# Feed width of the single-phase window of a line compound

A line compound MX has one composition, yet its deposition from a gas tolerates a finite range of feed compositions. The gas carries away the excess of one element, within limits set by the pure solids M and X. This tutorial derives the width of that range for a gas buffered by H₂ and HCl:

$$W=(s_M+s_X)\left[1-\exp\left(\frac{\Delta G_f}{RT}\right)\right].$$

Here $s_M$ and $s_X$ are the pressures of M and X in the gas over the pure solids, and $\Delta G_f$ is the formation free energy of MX from the solid elements. The width is measured in the feed difference $M_0-X_0$.

## 1. Premises and conventions

**Amounts as pressures.** Let $V$ be the volume of gas that equilibrates with the solids at temperature $T$. An amount of $\nu$ moles is expressed as the pressure $\nu RT/V$, whether the substance is in the gas or in a solid. The feeds $M_0$ and $X_0$ are the total amounts of M atoms and X atoms supplied, in this measure. In a flow reactor, $V$ is the volume of equilibrated gas that accompanies these amounts.

The premises are:

1. The gas is ideal and in internal chemical equilibrium. It also reaches equilibrium with the deposited solids.
2. The pressures $p_{H_2}$ and $p_{HCl}$ in the equilibrated gas are held at fixed values. This is what "buffered" means here.
3. Each gas molecule that contains M has one M atom and no X atom. Each gas molecule that contains X has one X atom and no M atom.
4. The possible solids are pure M, pure X and MX with composition exactly 1:1. They do not dissolve one another, and their molar free energies are constants at the given temperature and total pressure.
5. All solid M, X and MX comes from the feed. The substrate exchanges no M or X with the gas.
6. $\Delta G_f$ is negative. It refers to one mole of formula units formed by $\mathrm{M(s)+X(s)\rightarrow MX(s)}$ at the temperature and pressure of the reactor.

**Activities.** The activity $a_M$ measures the chemical potential of M relative to pure solid M:

$$\mu_M=G_M+RT\ln a_M .$$

Likewise $\mu_X=G_X+RT\ln a_X$. Thus $a_M=1$ when the gas is in equilibrium with pure solid M, and $a_X=1$ when it is in equilibrium with pure solid X.

## 2. Residual pressures are proportional to activities

Consider a gas molecule $\mathrm{MH}_j\mathrm{Cl}_k$, with non-negative integers $j$ and $k$. It forms from the solid by

$$\mathrm{M(s)}+k\,\mathrm{HCl}+\frac{j-k}{2}\,\mathrm{H_2}\rightarrow\mathrm{MH}_j\mathrm{Cl}_k .$$

The chlorine count is $k$ on both sides. The hydrogen count on the left is $k+(j-k)=j$, as on the right. A negative coefficient of H₂ means that H₂ is a product.

Internal equilibrium of the gas requires

$$\mu_{jk}=\mu_M+k\,\mu_{HCl}+\frac{j-k}{2}\,\mu_{H_2}.$$

For each ideal gas species, $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, where $p^\circ$ is the standard pressure. Insert these expressions and collect the standard terms in the reaction free energy

$$\Delta G_{jk}=\mu_{jk}^\circ-G_M-k\,\mu_{HCl}^\circ-\frac{j-k}{2}\,\mu_{H_2}^\circ .$$

With $K_{jk}=\exp(-\Delta G_{jk}/RT)$, the result is

$$p_{jk}=a_M\,p^\circ K_{jk}\left(\frac{p_{HCl}}{p^\circ}\right)^k\left(\frac{p_{H_2}}{p^\circ}\right)^{(j-k)/2}.$$

The factors after $a_M$ are fixed by temperature and buffer. Each molecule holds one M atom, so the total amount $m$ of M in the gas is the sum of these pressures:

$$m=s_M a_M,\qquad s_M=p^\circ\sum_{j,k}K_{jk}\left(\frac{p_{HCl}}{p^\circ}\right)^k\left(\frac{p_{H_2}}{p^\circ}\right)^{(j-k)/2}.$$

Setting $a_M=1$ shows that $s_M$ is the saturation value over pure M. The same steps for X give

$$x=s_X a_X .$$

The proportionality relies on one atom per molecule. A species with two M atoms would contain $2\mu_M$ in its equilibrium condition, and its pressure would vary as $a_M^2$.

## 3. The condition for equilibrium with MX

Transfer a small amount $d\nu$ of M and of X from the gas to solid MX. Chlorine and hydrogen return to the buffer at fixed chemical potentials. The relevant free energy, which includes the buffer, changes by

$$\left(G_{MX}-\mu_M-\mu_X\right)d\nu .$$

By definition $\Delta G_f=G_{MX}-G_M-G_X$. Inserting the activities turns the bracket into

$$\Delta G_f-RT\ln(a_Ma_X).$$

If MX is present, transfer is possible in both directions, so the bracket must vanish at equilibrium. Define

$$\kappa=\exp\left(\frac{\Delta G_f}{RT}\right).$$

Then

$$a_Ma_X=\kappa\qquad\text{when MX is present}.$$

If MX is absent, its formation must not lower the free energy. This requires $a_Ma_X\le\kappa$. The same reasoning for the elements gives $a_M=1$ when solid M is present and $a_M\le1$ when it is absent, with the corresponding rule for X.

Since $\Delta G_f<0$, we have $0<\kappa<1$. Solid M and solid X therefore cannot coexist at equilibrium. Together they would impose $a_Ma_X=1$, which exceeds $\kappa$ and makes the gas supersaturated with MX.

## 4. Mass balance removes the deposited amount

Suppose MX is the sole deposited solid, in the amount $n$. Each formula unit removes one M atom and one X atom, so

$$M_0=m+n,\qquad X_0=x+n .$$

Subtract the second balance from the first:

$$D\equiv M_0-X_0=m-x .$$

The deposited amount has cancelled. The feed difference is thus the difference between the two residual amounts in the gas. With $m=s_Ma_M$, $x=s_Xa_X$ and $a_X=\kappa/a_M$, it becomes

$$D(a_M)=s_Ma_M-\frac{\kappa s_X}{a_M}.$$

Its derivative is

$$\frac{dD}{da_M}=s_M+\frac{\kappa s_X}{a_M^2}>0 .$$

Each value of $D$ therefore belongs to one value of $a_M$. Raising the M feed at fixed X feed raises the activity of M and lowers that of X.

## 5. The two edges and the width

With MX as the sole solid, neither element may be supersaturated. The condition on M is $a_M\le1$. The condition on X is $a_X=\kappa/a_M\le1$, or $a_M\ge\kappa$. Together they read

$$\kappa\le a_M\le1 .$$

Since $D$ increases with $a_M$, the ends of this interval give the ends of the feed window.

**M-rich edge.** Here $a_M=1$ and $a_X=\kappa$. The gas is saturated with M, and

$$D_+=s_M-\kappa s_X .$$

**X-rich edge.** Here $a_X=1$ and $a_M=\kappa$. The gas is saturated with X, and

$$D_-=\kappa s_M-s_X .$$

The width is the difference:

$$W=D_+-D_-=s_M-\kappa s_X-\kappa s_M+s_X .$$

Grouping the terms gives

$$\boxed{W=(s_M+s_X)(1-\kappa)=(s_M+s_X)\left[1-\exp\left(\frac{\Delta G_f}{RT}\right)\right]}$$

The two contributions have a direct meaning. From the X-rich to the M-rich edge, the residual M rises from $\kappa s_M$ to $s_M$, a change of $s_M(1-\kappa)$. The residual X falls from $s_X$ to $\kappa s_X$, a change of $s_X(1-\kappa)$. Both changes increase $m-x$, so they add.

## 6. How much feed is needed

The feed difference decides which element is in excess. A second condition ensures that MX deposits at all. Insert the activities into the product of the residual amounts:

$$mx=s_Ms_Xa_Ma_X=\kappa s_Ms_X .$$

Together with $m-x=D$, this gives

$$(m+x)^2=(m-x)^2+4mx=D^2+4\kappa s_Ms_X .$$

Both residual amounts are positive, so the positive square root applies. Half the sum and half the difference of $m+x$ and $m-x$ yield

$$m=\frac{\sqrt{D^2+4\kappa s_Ms_X}+D}{2},\qquad x=\frac{\sqrt{D^2+4\kappa s_Ms_X}-D}{2}.$$

Let $S=M_0+X_0$ be the total feed. Adding the two mass balances gives $S=m+x+2n$, and hence

$$n=\frac{S-\sqrt{D^2+4\kappa s_Ms_X}}{2}.$$

The deposit is positive when $S^2>D^2+4\kappa s_Ms_X$. Since $S^2-D^2=4M_0X_0$, this condition is

$$M_0X_0>\kappa s_Ms_X .$$

It states that the feed, if it all stayed in the gas, would be supersaturated with MX.

For a scan of $M_0$ at fixed $X_0$, there is a simple sufficient condition. Within the window $x\le s_X$, so $X_0>s_X$ ensures $n=X_0-x>0$ throughout. The M feed then spans the full width $W$, from $X_0+D_-$ to $X_0+D_+$.

## 7. What deposits outside the window

To complete the proof, we check that no other set of solids can occupy the window when $M_0X_0>\kappa s_Ms_X$.

**MX with solid M.** Let $w_M>0$ be the amount of solid M. The activities are $a_M=1$ and $a_X=\kappa$, and the balances are

$$M_0=s_M+n+w_M,\qquad X_0=\kappa s_X+n .$$

They give

$$n=X_0-\kappa s_X,\qquad w_M=D-D_+ .$$

A positive amount of solid M requires $D>D_+$.

**MX with solid X.** Let $w_X>0$ be the amount of solid X. Now $a_X=1$ and $a_M=\kappa$, so

$$M_0=\kappa s_M+n,\qquad X_0=s_X+n+w_X .$$

They give

$$n=M_0-\kappa s_M,\qquad w_X=D_--D .$$

A positive amount of solid X requires $D<D_-$.

**One element without MX.** If M is the sole solid, then $M_0>s_M$. All X remains in the gas, and the absence of MX requires $a_X\le\kappa$, or $X_0\le\kappa s_X$. It follows that $D>s_M-\kappa s_X=D_+$. By the same argument, X as the sole solid requires $D<D_-$.

**No solid.** All feed remains in the gas, and $a_Ma_X=M_0X_0/(s_Ms_X)$. The absence of MX requires $M_0X_0\le\kappa s_Ms_X$, contrary to the feed condition.

**Both elements.** Section 3 excluded solid M together with solid X, with or without MX.

These cases exhaust the combinations of the three solids. Under the feed condition, single-phase MX therefore occupies the interval $D_-\le D\le D_+$. At each edge the amount of the second solid is zero, and beyond the edge, as long as MX is present, it grows by one unit per unit of feed difference.

## 8. Consequences for setting the feed

**Equal feeds.** The point $M_0=X_0$ lies strictly inside the window when $D_-<0<D_+$. The two inequalities combine to

$$\kappa<\frac{s_M}{s_X}<\frac1\kappa .$$

The centre of the window is

$$\frac{D_++D_-}{2}=\frac{(s_M-s_X)(1+\kappa)}{2}.$$

It lies at equal feeds when $s_M=s_X$. Otherwise it is displaced towards the element with the larger saturation value.

**Feed fraction.** Let $f=M_0/S$ be the fraction of M in the total feed of the two elements. Since $M_0=(S+D)/2$,

$$f=\frac12+\frac{D}{2S}.$$

At fixed $S$, with the feed condition met across the window, the width in $f$ is $W/(2S)$. Doubling the total feed then halves the tolerance in feed fraction, while the tolerance in feed difference stays the same.

**Stability of the compound.** At fixed saturation values, a more negative $\Delta G_f$ lowers $\kappa$ and widens the window. As $\kappa$ tends to zero, $W$ tends to $s_M+s_X$. As $\kappa$ tends to one, $W$ tends to zero. The compound's stability thus sets the fraction $1-\kappa$ of the total saturation capacity that is available as feed tolerance.

**HCl pressure.** If M leaves as $\mathrm{MCl_2}$ alone, Section 2 gives

$$s_M=p^\circ K_{02}\frac{(p_{HCl}/p^\circ)^2}{p_{H_2}/p^\circ}.$$

Raising the HCl pressure at fixed H₂ pressure then raises $s_M$. If X forms no chloride, $s_X$ stays fixed. The M-rich edge moves up by the full change in $s_M$, the X-rich edge by $\kappa$ times that change, and the window widens by the difference.

## 9. Numerical illustration: a model of SiC deposition

Take M = Si and X = C at 1600 K, with H₂ at 50 kPa and HCl at 1 kPa in the equilibrated gas. The standard pressure is 100 kPa. The model assumes that silicon is carried by SiCl₂ and carbon by CH₄:

$$\mathrm{Si(s)+2HCl\rightarrow SiCl_2+H_2},\qquad \mathrm{C(s)+2H_2\rightarrow CH_4}.$$

The assumed equilibrium constants are 1.5 for the first reaction and 0.002 for the second. The assumed formation free energy of the compound is −60 kJ/mol. The results below belong to this model.

**Step 1: saturation values.** The mass-action laws with unit activities of the solids give

$$s_{Si}=p^\circ K_1\frac{(p_{HCl}/p^\circ)^2}{p_{H_2}/p^\circ},\qquad s_C=p^\circ K_2\left(\frac{p_{H_2}}{p^\circ}\right)^2 .$$

Their values are 30 Pa for silicon and 50 Pa for carbon.

**Step 2: stability factor.** The formation free energy gives $\kappa=\exp(\Delta G_f/RT)=$ 0.0110.

**Step 3: edges and width.** The formulas of Section 5 give:

| Quantity | Value in Pa |
|---|---|
| C-rich edge, $D_-=\kappa s_{Si}-s_C$ | −49.7 |
| Si-rich edge, $D_+=s_{Si}-\kappa s_C$ | 29.5 |
| Width, $W=(s_{Si}+s_C)(1-\kappa)$ | 79.1 |

**Step 4: a feed setting.** Choose a silicon feed of 100 Pa and a carbon feed of 120 Pa. Their difference is −20 Pa, which lies between the two edges. The product of the feeds exceeds $\kappa s_{Si}s_C$, so the compound deposits as the sole solid.

Section 6 gives a deposited amount of 99.2 Pa. The activities are 0.0264 for silicon and 0.416 for carbon. Both are below one, so neither element codeposits.

**Step 5: the allowed silicon feed.** The carbon feed exceeds $s_C$, so the full window is available at this carbon feed. Single-phase deposition extends from a silicon feed of 70.3 Pa to one of 149 Pa. Below this range carbon codeposits with the compound, as long as the silicon feed exceeds $\kappa s_{Si}$. Above the range silicon codeposits. The distance between the limits is the window width, **79.1 Pa**.

The silicon feed $M_0$ is varied in the figure, which shows the deposited amounts of SiC, solid carbon and solid silicon at a fixed carbon feed of 120 Pa, with 1600 K, 50 kPa of H₂ and 1 kPa of HCl. Between the two marked edges SiC is the only deposit. Below the C-rich edge carbon codeposits, and above the Si-rich edge the amount of SiC stays constant while solid silicon grows linearly with the feed.

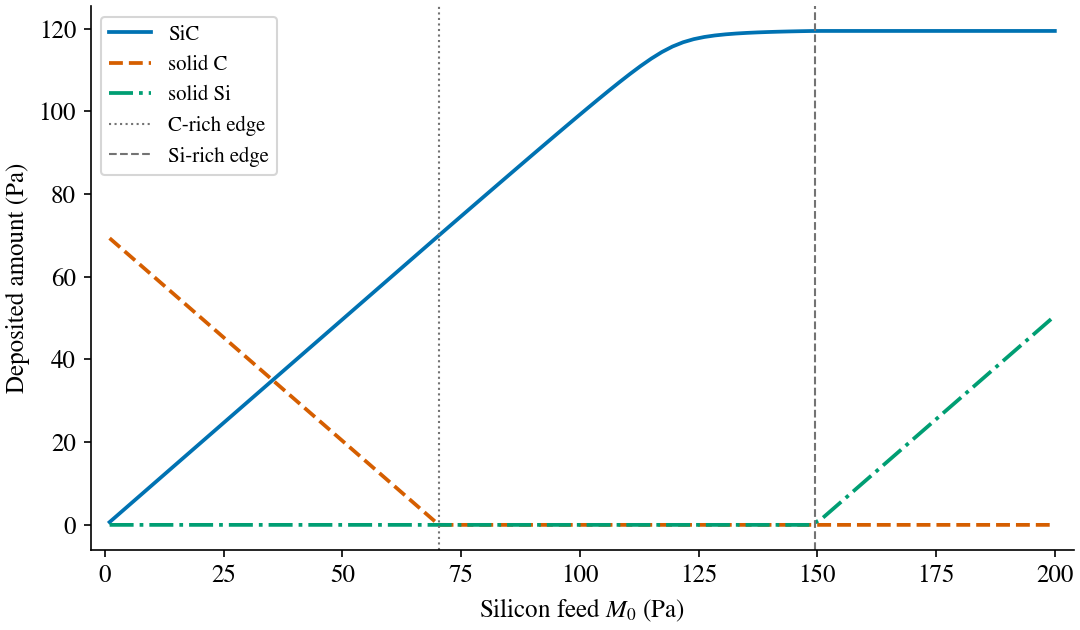

